# Screened two-electron energy of a chalcogen double donor

## Premises and conventions

I want the energy needed to take the first electron off a neutral double donor, in the simplest model that keeps the repulsion between its two electrons. The system I have in mind is substitutional sulfur in silicon. Sulfur has six valence electrons, four of which I assign to the bonds with the neighbours. Two electrons remain, and the core that binds them carries charge $+2e$. I keep a general core charge $+Ze$ until the end, so that the role of $Z$ stays visible.

My premises are these.

1. Each electron is described by an envelope function with an isotropic effective mass $m^*$.
2. Both electrons occupy the same fixed valley state, and the potentials act on the envelopes alone. The valley label then drops out of the energy.
3. All Coulomb potentials are divided by one static dielectric constant $\varepsilon$, at every distance. The core is a fixed point charge with no additional short-range potential.
4. The Hamiltonian contains no spin-dependent term.
5. The zero of energy is the core with both electrons at rest at the conduction-band edge, far from the core and from each other.

The Hamiltonian is therefore

$$
H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m^*}\nabla_i^2-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon r_i}\right)+\frac{e^2}{4\pi\varepsilon_0\varepsilon r_{12}},
$$

where $r_i$ is the distance of electron $i$ from the core and $r_{12}$ is the distance between the electrons.

## Scaled units

I define the effective Bohr radius and the effective Rydberg by

$$
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}}=\frac{m^*e^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.
$$

The definition of $a^*$ gives $e^2/(4\pi\varepsilon_0\varepsilon)=\hbar^2/(m^*a^*)$. Two unit charges at distance $a^*$ thus have the screened Coulomb energy $\hbar^2/(m^*a^{*2})=2\,\mathrm{Ry}^*$. With lengths in units of $a^*$ and energies in units of $\mathrm{Ry}^*$, the Hamiltonian becomes

$$
H=h_1+h_2+\frac{2}{r_{12}},\qquad h_i=-\nabla_i^2-\frac{2Z}{r_i}.
$$

The factor 2 in front of $1/r_{12}$ belongs to the same convention as the factor 2 in the core attraction. I use these units up to the numerical illustration.

## Trial state

I put both electrons into one normalised 1s envelope with an adjustable inverse radius $\kappa>0$:

$$
\phi(r)=\sqrt{\frac{\kappa^3}{\pi}}\,e^{-\kappa r},\qquad
\Psi(\mathbf r_1,\mathbf r_2)=\phi(r_1)\,\phi(r_2).
$$

The norm follows from $4\kappa^3\int_0^\infty r^2e^{-2\kappa r}\,dr=1$. The spatial function $\Psi$ is symmetric under exchange, as is the shared valley state. I therefore multiply it by the antisymmetric spin singlet, which makes the full state antisymmetric. Since $H$ does not act on spin, the singlet contributes a factor of one to every expectation value.

By the variational principle, the expectation value of $H$ in this state is an upper bound to the two-electron ground energy of the model for each value of $\kappa$. The best bound within the family is its minimum over $\kappa$.

## One-electron expectation values

For the kinetic energy I integrate by parts and use $\nabla\phi=-\kappa\hat{\mathbf r}\phi$:

$$
\langle-\nabla^2\rangle=\int|\nabla\phi|^2\,d^3r=\kappa^2\int\phi^2\,d^3r=\kappa^2.
$$

For the attraction I need

$$
\left\langle\frac1r\right\rangle=4\kappa^3\int_0^\infty r\,e^{-2\kappa r}\,dr=\frac{4\kappa^3}{(2\kappa)^2}=\kappa.
$$

Each electron therefore contributes

$$
\langle h\rangle=\kappa^2-2Z\kappa.
$$

## Repulsion between the electrons

The remaining quantity is $\langle1/r_{12}\rangle$. I first find the potential that the density $\phi^2$ of one electron produces at distance $r$ from the core, and then average it over the density of the other electron.

The density is spherical, so I apply Newton's shell theorem. Charge inside radius $r$ acts as if it sat at the centre, and a shell of radius $s>r$ contributes its charge divided by $s$. This gives

$$
\Phi(r)=\frac{4\kappa^3}{r}\int_0^r s^2e^{-2\kappa s}\,ds+4\kappa^3\int_r^\infty s\,e^{-2\kappa s}\,ds.
$$

Integration by parts yields the two pieces

$$
4\kappa^3\int_0^r s^2e^{-2\kappa s}\,ds=1-e^{-2\kappa r}\left(1+2\kappa r+2\kappa^2r^2\right),
$$

$$
4\kappa^3\int_r^\infty s\,e^{-2\kappa s}\,ds=e^{-2\kappa r}\left(2\kappa^2r+\kappa\right).
$$

After I divide the first piece by $r$ and add the second, the terms in $2\kappa^2r$ cancel:

$$
\Phi(r)=\frac1r-e^{-2\kappa r}\left(\frac1r+\kappa\right).
$$

The average over the second electron is

$$
\left\langle\frac1{r_{12}}\right\rangle
=4\kappa^3\int_0^\infty r^2e^{-2\kappa r}\,\Phi(r)\,dr
=4\kappa^3\int_0^\infty\left[r e^{-2\kappa r}-r e^{-4\kappa r}-\kappa r^2e^{-4\kappa r}\right]dr.
$$

With $\int_0^\infty r^n e^{-br}\,dr=n!/b^{n+1}$, the three terms are $\kappa$, $-\kappa/4$ and $-\kappa/8$. Hence

$$
\left\langle\frac1{r_{12}}\right\rangle=\frac58\kappa,
\qquad
\left\langle\frac2{r_{12}}\right\rangle=\frac54\kappa.
$$

## Optimising the envelope

I collect the contributions of both electrons and complete the square:

$$
\begin{aligned}
E(\kappa)&=2\kappa^2-4Z\kappa+\frac54\kappa\\
&=2\kappa^2-4\left(Z-\frac5{16}\right)\kappa\\
&=2\left[\kappa-\left(Z-\frac5{16}\right)\right]^2-2\left(Z-\frac5{16}\right)^2.
\end{aligned}
$$

For $Z>5/16$ the minimum lies at a positive inverse radius,

$$
\kappa_0=Z-\frac5{16},
$$

and the optimised total energy is

$$
\boxed{E_2=-2\left(Z-\frac5{16}\right)^2\mathrm{Ry}^*.}
$$

The second line of the calculation shows what the number $5/16$ means. Within this family of states, the repulsion enters the energy exactly as a reduction of the core charge by $5/16$ for each electron. The envelope responds by expanding: its radius $1/\kappa_0$ is larger than the value $1/Z$ that minimises $\langle h\rangle$ for a single electron.

## Energy of the singly ionised donor

After the first electron has left, one electron remains at the full core charge $Z$. I need its ground energy, and I can get it without solving a differential equation. For a normalised, smooth function $\chi$ that vanishes outside a finite region,

$$
0\le\int\left|\nabla\chi+Z\hat{\mathbf r}\chi\right|^2d^3r
=\int|\nabla\chi|^2\,d^3r+Z\int\hat{\mathbf r}\cdot\nabla|\chi|^2\,d^3r+Z^2.
$$

In the middle term I integrate by parts. The divergence of $\hat{\mathbf r}$ is $2/r$. The surface term on a small sphere around the core vanishes with the area of the sphere, and the outer surface term is zero. The middle term thus equals $-2Z\langle1/r\rangle$, and the inequality becomes

$$
\langle h\rangle\ge-Z^2.
$$

Such functions approximate every state of finite kinetic energy, so the bound holds for all of those states. The 1s envelope reaches it, because $\kappa^2-2Z\kappa=-Z^2$ at $\kappa=Z$. The one-electron ground energy of the model is therefore

$$
E_1=-Z^2\,\mathrm{Ry}^*.
$$

## Removing the first electron

The final state of the removal is the singly ionised donor plus an electron at rest at the band edge, which has zero energy. The removal energy is the final energy minus the initial energy:

$$
\boxed{I_1=E_1-E_2=\left[2\left(Z-\frac5{16}\right)^2-Z^2\right]\mathrm{Ry}^*.}
$$

The opposite difference, $E_2-E_1=-I_1$, is the energy change when the ionised donor captures an electron from the band edge.

**Which way the estimate errs.** $E_1$ is the ground energy of the one-electron problem, while $E_2$ is an upper bound for the two-electron problem. Their difference $I_1$ is thus a lower bound to the removal energy of the model. An upper bound follows from the positive sign of the repulsion. Dropping $2/r_{12}$ can only lower the energy, so the two-electron ground energy is at least $-2Z^2\,\mathrm{Ry}^*$. If $I_{\mathrm{model}}$ denotes the removal energy for the true ground state of $H$, then

$$
\left[2\left(Z-\frac5{16}\right)^2-Z^2\right]\mathrm{Ry}^*\le I_{\mathrm{model}}\le Z^2\,\mathrm{Ry}^*.
$$

The right-hand side is the energy needed to remove the second electron. In this model the first electron cannot cost more than the second.

**When the estimate proves binding.** The estimate is positive if $\sqrt2\,(Z-5/16)>Z$, that is, if

$$
Z>\frac5{16}\left(2+\sqrt2\right).
$$

The threshold is 1.067. At $Z=2$ the trial energy lies below $E_1$, where the continuous spectrum begins by the Hunziker–van Winter–Zhislin theorem. The double donor of the model therefore has a bound two-electron state. At $Z=1$ the estimate is negative, and this trial state leaves the question of binding open.

The lower bound $I_1$ crosses zero at the threshold and lies well above it at $Z=2$, while its distance from the upper bound $Z^2$ grows with the core charge. Both bounds on the removal energy are plotted against $Z$ in units of $\mathrm{Ry}^*$, so the curves hold for any fixed $\varepsilon$ and $m^*$.

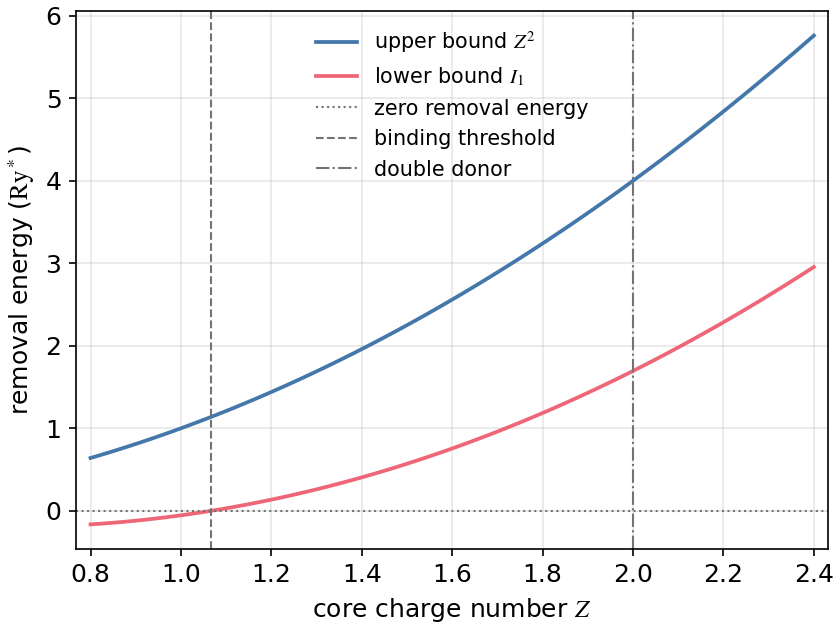

**The part played by relaxation.** Suppose I remove one electron but hold the other in its old envelope. The remaining electron then has energy $\kappa_0^2-2Z\kappa_0$, and the removal costs

$$
I_{\mathrm{frozen}}=\left(\kappa_0^2-2Z\kappa_0\right)+2\kappa_0^2=3\kappa_0^2-2Z\kappa_0.
$$

When the remaining envelope contracts from $\kappa_0$ to $Z$, its energy falls by

$$
\left(\kappa_0^2-2Z\kappa_0\right)-\left(-Z^2\right)=\left(Z-\kappa_0\right)^2=\left(\frac5{16}\right)^2 .
$$

Subtracting this gain from $I_{\mathrm{frozen}}$ gives $2\kappa_0^2-Z^2$, which is the boxed removal energy again. The relaxation energy is independent of $Z$ when measured in $\mathrm{Ry}^*$.

**Why half the total energy will not do.** Sharing $-E_2$ equally between the electrons would assign $\kappa_0^2\,\mathrm{Ry}^*$ to each. This exceeds $I_1$ by $(Z^2-\kappa_0^2)\,\mathrm{Ry}^*$, which is positive because $0<\kappa_0<Z$. The two electrons leave one after the other, and the second leaves a core that nothing screens any longer except the dielectric.

## Numerical illustration: the neutral sulfur double donor in silicon

I set $Z=2$, so $\kappa_0=27/16$. For the dielectric constant I take $\varepsilon=$ 11.7, the compiled static value for silicon at 300 K (Ioffe Institute). For the isotropic mass I use an assumed model value of 0.3 free-electron masses. The energies below therefore belong to the model and are not measured levels of sulfur.

The two scales are

- effective Bohr radius $a^*$: 2.06 nm
- effective Rydberg $\mathrm{Ry}^*$: 29.8 meV

The optimised envelope has the radius $a^*/\kappa_0$, which is 1.22 nm. In units of $\mathrm{Ry}^*$, the removal energy has the coefficient

$$
2\left(\frac{27}{16}\right)^2-2^2,
$$

which equals 1.695. The energies are then:

| Quantity | Expression | Value (meV) |
|---|---|---|
| Binding energy of both electrons | $-E_2$ | 170 |
| Binding energy of the remaining electron | $-E_1$ | 119 |
| Removal of the first electron | $I_1=E_1-E_2$ | 50.5 |

With these parameters, the first electron of the model donor needs at least 50.5 meV to reach the band edge, and at most the 119 meV that the second electron needs. At fixed $\varepsilon$ all three energies are proportional to the assumed mass, while the ratio $I_1/(-E_1)$ of 0.424 depends on $Z$ alone.